AC lifetime gain from precursor detrapping in a ring-oscillator transistor

STATEMENT

A precursor in a gate dielectric fills with time constant τ_c during the on phase and empties with time constant τ_e during the low phase. Damage grows in the on phase at a rate proportional to the precursor's occupancy. For period T and duty factor D (the on phase lasts DT, the low phase (1−D)T), define

a = DT/τ_c, b = (1−D)T/τ_e.

The mean occupancy over the on phase is

f = 1 − (1 − e^−a)(1 − e^−b) / [a(1 − e^−(a+b))],   (1)

and the lifetime gain over DC stress, counted in on-time, is G = 1/f. With D, τ_c and τ_e fixed, G rises with frequency from 1 to

G∞ = 1 + (1−D)τ_c/(Dτ_e).   (2)

The time τ_e belongs to the voltage that the precursor sees in the low phase. At the drain edge of an inverter transistor this is a reverse voltage, so τ_e is the reverse-bias emission time.

PREMISES AND MODEL SYSTEM

The system is an n-channel FinFET in one inverter of a ring oscillator, with its source at 0 V. The precursor sits in the gate dielectric at the drain edge. The voltage that acts on it is V = gate potential minus drain potential.

The waveforms are rectangular with full swing, and the delay of one stage is set to zero against T. The inverter's output is the complement of its input. With the gate at the supply voltage V_D the drain is at 0 V, so V = +V_D. With the gate at 0 V the drain is at V_D, so V = −V_D.

Capture acts in the on phase alone and emission in the low phase alone. The emission time follows the assumed law

τ_e(V) = τ_0 exp(V/V_s) for V ≤ 0,   (3)

where τ_0 is the zero-bias emission time. Damage does not grow in the low phase, and breakdown comes at a fixed critical damage. Under DC stress V stays at +V_D. Both lifetimes are counted with settled occupancy, the AC lifetime over whole cycles.

The oscillator runs at 2 GHz with D = 0.5 and V_D = 0.8 V. The assumed model parameters are τ_c = 2 ns, τ_0 = 4 ns and V_s = 0.4 V.

WRONG ATTEMPT

The following four lines lead to a wrong answer.

W1. In the on phase the precursor fills with τ_c, so a = DT/τ_c = 0.125.

W2. In the low phase the gate is at 0 V, so the precursor empties with the zero-bias time τ_0, and b = (1−D)T/τ_0 = 0.0625.

W3. Equation (1) with these values gives f = 0.667, hence a gain of G_W = 1.50.

W4. The high-frequency limit is 1 + (1−D)τ_c/(Dτ_0) = 1.50.

SYMPTOM

The cycle does not close. The values in W1 and W2 imply an occupancy of 0.646 at the start of the on phase and 0.687 at its end. During the low phase V = −V_D, and law (3) then reduces the occupancy from 0.687 to 0.433. A settled cycle would have to return it to 0.646.

The form of the answer shows the same fault. At given τ_c and τ_0, the gain in W3 contains neither V_D nor V_s. It would therefore be unchanged if the drain were held at 0 V throughout, although law (3) makes emission faster under reverse voltage.

FAULTY LINE

The faulty line is W2. It takes the gate potential for the voltage across the dielectric at the drain edge. The gate is at 0 V, but the drain is at V_D, so the emission time is

τ_r = τ_e(−V_D) = τ_0 exp(−V_D/V_s) = 0.541 ns.   (4)

W1 stands. W3 and W4 use valid formulas with the wrong emission time.

For a precursor at the source edge, the acting voltage is gate potential minus source potential. This is 0 V in the low phase, so with the same τ_c and τ_0 the value in W3 is correct there. The slip consists in carrying that value over to the drain edge.

MENDED DERIVATION

Step 1: the two phases. Let p be the occupancy, p_0 its value at the start of the on phase and p_1 its value at the end. In the on phase dp/dt = (1 − p)/τ_c, so at time t after its start

p(t) = 1 − (1 − p_0) exp(−t/τ_c), and p_1 = 1 − (1 − p_0)e^−a.

In the low phase dp/dt = −p/τ_r, so the occupancy at its end is p_1 e^−b, with

b = (1−D)T/τ_r = 0.462.

Step 2: the settled cycle. Periodicity requires p_0 = p_1 e^−b. Together with the on-phase relation this gives

p_1 = (1 − e^−a)/(1 − e^−(a+b)),
1 − p_0 = (1 − e^−b)/(1 − e^−(a+b)).

One full cycle multiplies any deviation of the occupancy from p_0 by e^−(a+b). This factor is less than 1, so every starting occupancy leads to the settled cycle. In the model system p_0 = 0.167 and p_1 = 0.265.

Step 3: the mean over the on phase. The empty fraction 1 − p decays as exp(−t/τ_c) from its initial value 1 − p_0. Its mean over the duration DT is (1 − p_0)(1 − e^−a)/a. Inserting 1 − p_0 from step 2 and subtracting the mean from 1 gives equation (1).

Step 4: from occupancy to lifetime. Let the damage rate in the on phase be kp and the critical damage N_c. Each cycle adds damage kfDT, so breakdown requires an on-time of N_c/(kf). Under DC stress the settled occupancy is 1, and breakdown requires N_c/k. The ratio is G = 1/f. With a from W1 and b from step 1,

f = 0.217 and G = 4.61.

This is the mended answer for the model system at 2 GHz.

Step 5: rise with frequency. Multiplying out the exponentials turns equation (1) into

1 − f = 2 / {a[coth(a/2) + coth(b/2)]}.   (5)

The function x coth x has the derivative [sinh(2x)/2 − x]/sinh²x, which is positive for x > 0 because sinh(2x) > 2x. When T grows at fixed D, τ_c and τ_r, both a and b grow in proportion to T, and a/b stays constant. Then a coth(a/2) grows, and so does a coth(b/2) = (a/b) · b coth(b/2). The denominator in (5) grows, 1 − f falls, and G falls. Hence G rises with frequency.

Step 6: the limits. Both hyperbolic cotangents in (5) exceed 1, so 1 − f < 1/a. At low frequency a tends to infinity, f tends to 1 and G tends to 1. At high frequency a and b tend to 0. Since x coth x tends to 1 as x tends to 0, the denominator in (5) tends to 2 + 2a/b. Thus 1 − f tends to b/(a+b), f tends to a/(a+b), and G tends to 1 + b/a. Inserting a and b gives equation (2) with τ_e = τ_r:

G∞ = 1 + (1−D)τ_c/(Dτ_r) = 4.69.

SIZE OF THE ERROR

At 2 GHz the wrong gain is 1.50 and the mended gain is 4.61. The slip therefore understates the lifetime by a factor of 3.08, a shortfall of 67.5 % of the mended value.

In clock time, which includes the low phases, the AC lifetime is G/D times the DC lifetime. The wrong attempt gives 3.00 DC lifetimes and the mended derivation gives 9.23. Their ratio is the same as for on-time, because both are divided by the same D.

The direction of the error follows from (5). At fixed a, a larger b lowers coth(b/2), raises 1 − f and so raises G. Law (3) makes τ_r shorter than τ_0 for V_D > 0 and V_s > 0. The zero-bias time thus gives too small a b and too small a gain at every frequency.

The same model parameters give the following gains at other frequencies:

0.01 GHz: wrong 1.04, mended 1.04, ratio 1.00
0.1 GHz: wrong 1.37, mended 1.58, ratio 1.16
2 GHz: wrong 1.50, mended 4.61, ratio 3.08
20 GHz: wrong 1.50, mended 4.69, ratio 3.13

The agreement at the lowest frequency follows from step 6. For a > 1 the inequality 1 − f < 1/a gives G < a/(a−1), whatever the emission time. Both the wrong and the mended gain lie between 1 and this bound, and so does their ratio. At 0.01 GHz the bound is 1.04. A comparison at this frequency therefore cannot reveal the slip by more than that factor.

The plot below shows the mended and the wrong gain against frequency, with D = 0.5, V_D = 0.8 V, τ_c = 2 ns, τ_0 = 4 ns and V_s = 0.4 V held fixed. The two curves nearly coincide at the lowest frequencies and separate as the frequency rises, each levelling off towards its own high-frequency limit.

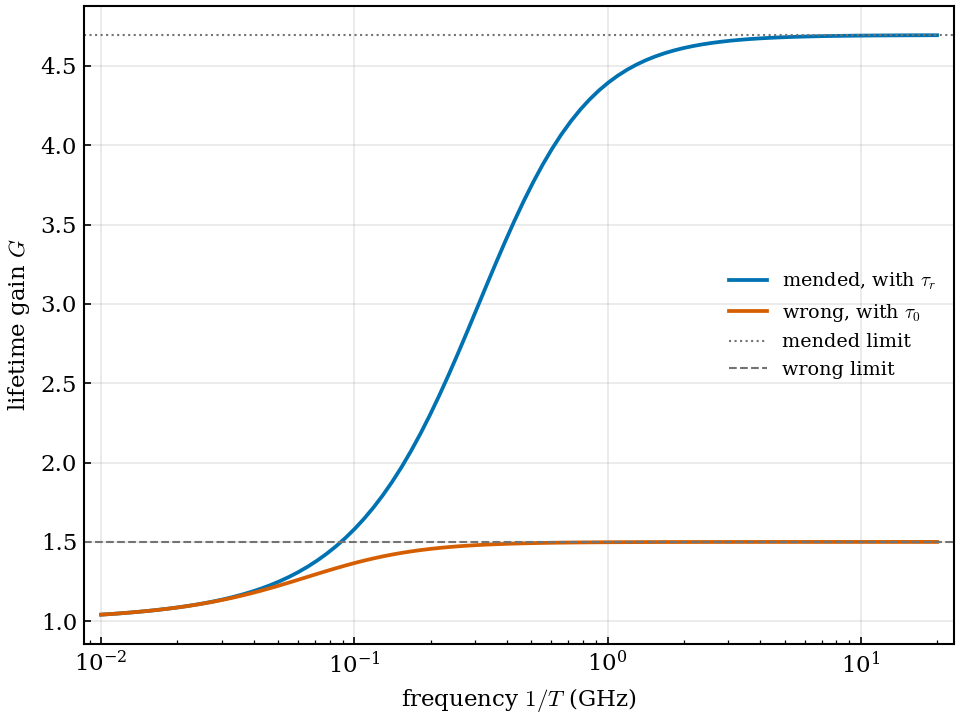

At high frequency the ratio of the mended to the wrong gain tends to

(1 + r e^u)/(1 + r), with r = (1−D)τ_c/(Dτ_0) and u = V_D/V_s.

For the model system this limit is 3.13. For u > 0 it lies between 1 and e^u: the numerator exceeds 1 + r, and it is less than e^u(1 + r). The upper bound e^u = τ_0/τ_r is 7.39 here.

The slip also affects the reverse task of finding an emission time from a known limiting gain. Solving equation (2) gives

τ_e = (1−D)τ_c/[D(G∞ − 1)].

With the mended G∞ this returns 0.541 ns, which is τ_r. To obtain the zero-bias time of the same precursor, this value must be multiplied by exp(V_D/V_s), as equation (4) requires.